Time reversal in single-q magnetic superspace groups

Problem

A paramagnetic crystal orders in zero field through one incommensurate magnetic wave, which induces every other change in the crystal.

(a) Show by a symmetry argument that the ordered state is invariant under S = {1′|0 0 0 1/2}, and find the allowed harmonics.
(b) Obtain the same result by solving the equations of state in powers of the wave amplitude.
(c) Deduce the consequences for the point group, the magnetisation and the polarisation.
(d) Find the lowest induced harmonics of a model Ho helix.
(e) State what each route assumes.

Conventions and common premises

An atom with average position r carries a moment M(x₄), a displacement u(x₄) and a change of charge ρ(x₄), evaluated at x₄ = q·r. Each atom of the cell has its own set of these functions, and the atom index is suppressed. The functions are real, continuous and of period 1. With θ = 2πx₄,

M(x₄) = Σₙ Mₙ exp(inθ), M₋ₙ = Mₙ*,   (1)

and likewise for u and ρ. Uniform strain and polarisation count as amplitudes with n = 0. The centre of mass is held fixed.

Time reversal 1′ changes the sign of the real function M, hence of each Mₙ, and leaves u and ρ unchanged. Combined with a phase shift τ it acts as

{1′|0 0 0 τ}: M(x₄) → −M(x₄ − τ), u(x₄) → u(x₄ − τ),   (2)

with ρ transforming like u. Both routes use three premises.

P1. The free energy per cell, F, is invariant under the parent space group and under 1′.

P2. The wave vector is incommensurate: no multiple nq with n ≠ 0 is a reciprocal lattice vector.

P3. The primary order parameter η ≠ 0 is a set of magnetic amplitudes with n = 1, accompanied by their conjugates η* at n = −1. All other amplitudes are called secondary and are denoted collectively by X.

Each route adds its own statement of what it means for X to be induced by η.

(a) Route A: the stabiliser of the order parameter

Assume that F is continuous under phase shifts, that the state minimises F, and that at fixed η the minimum over X is unique.

Step 1. A lattice translation t replaces x₄ by x₄ − q·t and leaves F unchanged. By P2 at least one basis vector gives an irrational q·t, so the values of q·t modulo 1 are dense in the unit interval. By continuity F is invariant under every shift τ. With P1 it is therefore invariant under the group U(1) × {1, 1′} of phase shifts and time reversal.

Step 2. Give an amplitude Xₙ the time parity σ = −1 if it is magnetic and σ = +1 otherwise. By (1) and (2), a shift τ combined with k time reversals (k = 0 or 1) acts as

Xₙ → σᵏ exp(−2πinτ) Xₙ.   (3)

Step 3. Every component of η has n = 1 and σ = −1. An operation leaves η fixed when

(−1)ᵏ exp(−2πiτ) = 1.

Modulo 1 the solutions are k = 0, τ = 0 and k = 1, τ = 1/2. The stabiliser of η in this group thus consists of the identity and S, whatever the number of components of η and the polarisation of the wave.

Step 4. Let X minimise F at the given η. Invariance of F and Sη = η give

F(η, SX) = F(Sη, SX) = F(η, X).

Hence SX is a minimiser too, and uniqueness requires SX = X. The whole state is invariant under S. The same argument extends to the whole state any other symmetry of F that fixes η.

Step 5. For S, equation (3) reads Xₙ → σ(−1)ⁿXₙ. An invariant amplitude vanishes unless σ(−1)ⁿ = 1, so

Mₙ = 0 for even n, uₙ = ρₙ = 0 for odd n.   (4)

In terms of the modulation functions,

M(x₄ + 1/2) = −M(x₄), u(x₄ + 1/2) = u(x₄), ρ(x₄ + 1/2) = ρ(x₄).   (5)

(b) Route B: induction on the order of the amplitude

Collect all time-even variables in y, measured from the parent state, and assume that F is a power series in M and y.

Step 1. By P1 each term of F has even degree in M, so there is no bilinear term in M and y. The stationarity conditions take the form

L M = N(M, y), C y = Q(M, y).   (6)

Here L and C are linear operators with the period of the lattice, and N and Q contain the terms of second and higher degree. Differentiation with respect to M removes one magnetic factor. Each term of N therefore has an odd number of factors M, and each term of Q has an even number.

Step 2. A coupling between atoms separated by d links x₄ to x₄ + q·d, which multiplies a harmonic by a constant phase. Thus L and C act on harmonic n as matrices L(nq) and C(nq), and in a product the harmonic indexes add. By P2 different n belong to inequivalent wave vectors, so (6) separates into one equation for each n. Assume that these matrices are invertible on the secondary amplitudes.

Step 3. Expand the state as

M = M⁽¹⁾ + M⁽²⁾ + …, y = y⁽¹⁾ + y⁽²⁾ + …,

where the superscript is the degree in η and η*. The first term M⁽¹⁾ is the primary wave, with n = ±1. Since Q has no linear term, y⁽¹⁾ = 0. The components of (6) along the primary modes determine η. The remaining components determine the higher terms for any η, and the argument concerns these.

Step 4. The claim is that, for each degree p,

(i) M⁽ᵖ⁾ = 0 if p is even, and y⁽ᵖ⁾ = 0 if p is odd;
(ii) the harmonics of degree p lie among n = −p, −p + 2, …, p.

Both statements hold for p = 1. Suppose that they hold below p. Because N and Q are at least quadratic, their parts of degree p are built from terms of lower degree.

A term of N has an odd number of factors M, each of odd degree, and any number of factors y, each of even degree. Its total degree is odd. A term of Q has an even number of factors M, so its total degree is even. For even p the magnetic equation therefore has no source, and for odd p the time-even equation has none. Invertibility then gives (i).

Indexes add in a product, so a term with r factors η and s factors η* has

p = r + s, n = r − s = p − 2s.   (7)

The inverse matrices preserve n, which gives (ii) and completes the induction.

Step 5. Assume that the state is the sum of this series and that the series converges uniformly. Then M contains odd degrees and hence odd harmonics, while y contains even degrees and hence even harmonics. This is (4). Since exp(in(θ + π)) = (−1)ⁿ exp(inθ), equation (5) follows, and by (2) it expresses invariance under S. Equation (7) also shows that harmonic n is of order |n| or higher in the amplitude.

(c) Point group, magnetisation and polarisation

If an operation belongs to the superspace group, so does its product with S. Every rotation or rotoinversion in the point group thus occurs both with and without 1′: the point group is grey.

By Weyl's equidistribution theorem and P2, the lattice average of the moment is its average over x₄. Equation (5) gives

⟨M⟩ = ∫₀¹ M(x₄) dx₄ = 0,

because the two halves of the interval cancel. Ferromagnetism is forbidden, separately for each atom of the cell. By Neumann's principle every other time-odd macroscopic tensor vanishes too, including the linear magnetoelectric tensor.

The polarisation P is time-even, so S does not restrict it and the spatial operations decide. Take a model hexagonal close-packed crystal with parent point group D₆ₕ, q along the sixfold axis z, x along a twofold axis, and a moment that is uniform in each layer. An operation R that sends z to εz, with ε = ±1, acts on the axial vector M as

M(θ) → det(R) R M(εθ),

up to a phase shift from its translation part. It belongs to the point group if a phase shift restores the primary wave. Step 4 of Route A then extends it to the whole state.

Helix, M = A(cos θ, sin θ, 0). A rotation about z is a phase shift, and the twofold rotation 2_x leaves M unchanged. These generate D₆. Inversion gives M(−θ), whose reversed sense of rotation no shift can restore, so all improper operations are lost. The point group is D₆ × {1, 1′}. No nonzero vector is invariant under both 2_z and 2_x, so P = 0.

Cycloid, M = (A₁ cos θ, 0, A₃ sin θ) with A₁A₃ ≠ 0. The operations that preserve the plane of the moments form D₂ₕ. Of these, 2_x leaves M unchanged, and the mirrors m_y and m_z, normal to y and z, give −M(θ) = M(θ + π). The remaining four operations are the products of inversion with these three and with the identity, and they reverse the sense of rotation. The point group is C₂ᵥ × {1, 1′}, which allows P along x.

For adjacent layers j and j + 1, with phase difference φ, the time-even polar vector

V = ẑ × (Mⱼ × Mⱼ₊₁)

equals A₁A₃ sin φ x̂ for the cycloid and vanishes for the helix. An energy P²/(2χ) − λP·V, with susceptibility χ > 0 and coupling λ, is least at P = χλV. A cycloid can therefore be polar although its point group is grey.

(d) A model Ho helix

Assume Ho moments confined to the basal planes of the lattice in (c), with layer spacing c/2. All quantities are in reduced units, and the results are those of the model. Write ψⱼ for Mₓ + iM_y in layer j, and eⱼ = uⱼ₊₁ − uⱼ for the change of spacing along z. The assumed free energy is the sum over j of

(a/2)|ψⱼ|² + (b/4)|ψⱼ|⁴ + (w/6)(|ψⱼ|⁶ − Re ψⱼ⁶) − (J₁ + g eⱼ) Re(ψⱼ*ψⱼ₊₁) − J₂ Re(ψⱼ*ψⱼ₊₂) + (K/2)eⱼ².

Here a and b are Landau coefficients, w is the hexagonal anisotropy, J₁ and J₂ are exchange constants, g is the magnetoelastic coupling and K is the stiffness. Applying 2∂/∂ψⱼ* and ∂/∂eⱼ gives

aψⱼ − J₁(ψⱼ₊₁ + ψⱼ₋₁) − J₂(ψⱼ₊₂ + ψⱼ₋₂) = −b|ψⱼ|²ψⱼ − w|ψⱼ|⁴ψⱼ + w(ψⱼ*)⁵ + g(eⱼψⱼ₊₁ + eⱼ₋₁ψⱼ₋₁),   (8)

K eⱼ = g Re(ψⱼ*ψⱼ₊₁).   (9)

With θⱼ = jφ, the left side of (8) multiplies harmonic n by a − J(nφ), where

J(φ) = 2J₁ cos φ + 2J₂ cos 2φ.

Take φ at the maximum of J, where cos φ = −J₁/(4J₂). The assumed values J₁ = 1 and J₂ = −0.3 give cos φ = 5/6. The turn angle is 33.6° per layer, and qc = φ/π = 0.186. By Niven's theorem, a rational multiple of π with a rational cosine has cosine 0, ±1/2 or ±1. Hence φ/π is irrational and P2 holds.

At the ordering point, a = J(φ), the stiffness of harmonic n is

Dₙ = J(φ) − J(nφ) = 4|J₂|(cos nφ − cos φ)²,   (10)

which is nonzero for n ≠ ±1.

Insert the primary wave A exp(iθ) with real A. Through order A⁵ every term on the right of (8) is proportional to exp(iθ), except the anisotropy source wA⁵ exp(−5iθ). Therefore

ψ = A exp(iθ) + B exp(−5iθ) + O(A⁷), B = wA⁵/D₅,

and the exp(iθ) component fixes the amplitude, to this order, through

a = J(φ) − (b − 2g²cos²φ/K)A² − wA⁴.

Through order A⁶, equation (9) becomes

eⱼ = (g/K)[A² cos φ + 2AB cos 2φ cos(6θⱼ + 3φ)].

The constant part e₀ = (g/K)A² cos φ is a uniform change of spacing. Since sin(6θ + 6φ) − sin 6θ = 2 sin 3φ cos(6θ + 3φ), the modulated part is

u = U sin 6θ, U = gAB cos 2φ/(K sin 3φ).

Assume b = 1, w = 0.5, g = 0.2, K = 1 and A = 0.2, which corresponds to a = 1.395. Then D₅ = 3.93, and the leading terms are

B = 4.07 × 10⁻⁵, e₀ = 0.00667, U = 6.44 × 10⁻⁷.

The spins carry the harmonics |n| = 1 and 5, and the lattice carries n = 0 and |n| = 6, in agreement with (4).

The amplitudes of these harmonics are plotted to leading order against A, up to the assumed A = 0.2, with a varied to set A and with J₁, J₂, b, w, g and K fixed at the values above. On logarithmic axes they are straight lines, with the odd slopes 1 and 5 for the spin amplitudes A and B and the even slopes 2 and 6 for the lattice amplitudes e₀ and U. Each of these harmonics with n ≠ 0 thus appears at order |n|, the lowest that (7) allows.

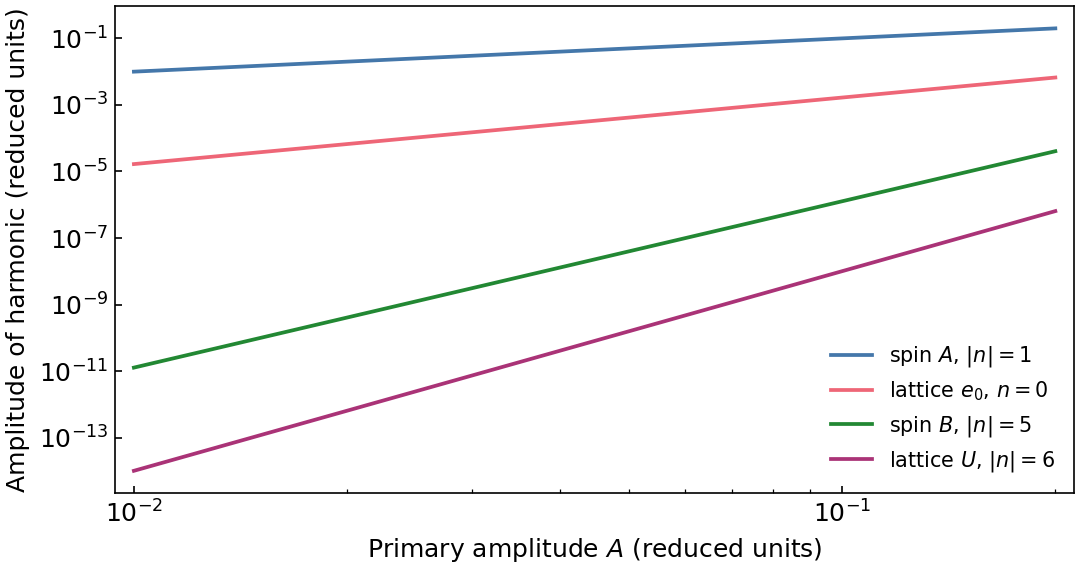

(e) What each route assumes

Both routes need P1 to P3. A Zeeman term is odd in M and violates P1. Without P2, the shifts in Route A are not dense and the harmonics in Route B do not separate. For example, with θⱼ = θ₀ + 2πj/3 the cubic term cos³θⱼ has the lattice average (cos 3θ₀)/4, which is a source of uniform moment.

Route A assumes continuity of F under phase shifts and a unique minimum over the secondary amplitudes. It uses no expansion, so it holds at any amplitude for which these premises hold. It identifies the amplitudes that vanish and leaves the sizes of the others undetermined.

Route B assumes a power series for F, invertible stiffness matrices, and a state equal to the sum of the series that vanishes with η. It uses neither a stabiliser nor a minimum, and it gives the order and coefficient of each harmonic. Convergence is a separate premise: nφ is dense modulo 2π, so the denominators (10) take arbitrarily small values. Without that premise Route B establishes (4) order by order.

A single q does not by itself imply the result. Add to the model an independent uniform moment m₀ along z, with energy a₀m₀²/2 + b₀m₀⁴/4, where a₀ < 0 < b₀. Its minima are m₀ = ±√(−a₀/b₀), and the state is a cone with the same single q. The operation S exchanges the two minima, so the uniqueness premise of Route A fails. The series of Route B stays on the stationary branch m₀ = 0, which is now unstable. The cone has a second magnetic order parameter, is ferromagnetic and lacks S. Equations (4) and (5) and the grey point group hold for single-q incommensurate order in which the primary wave induces all other amplitudes.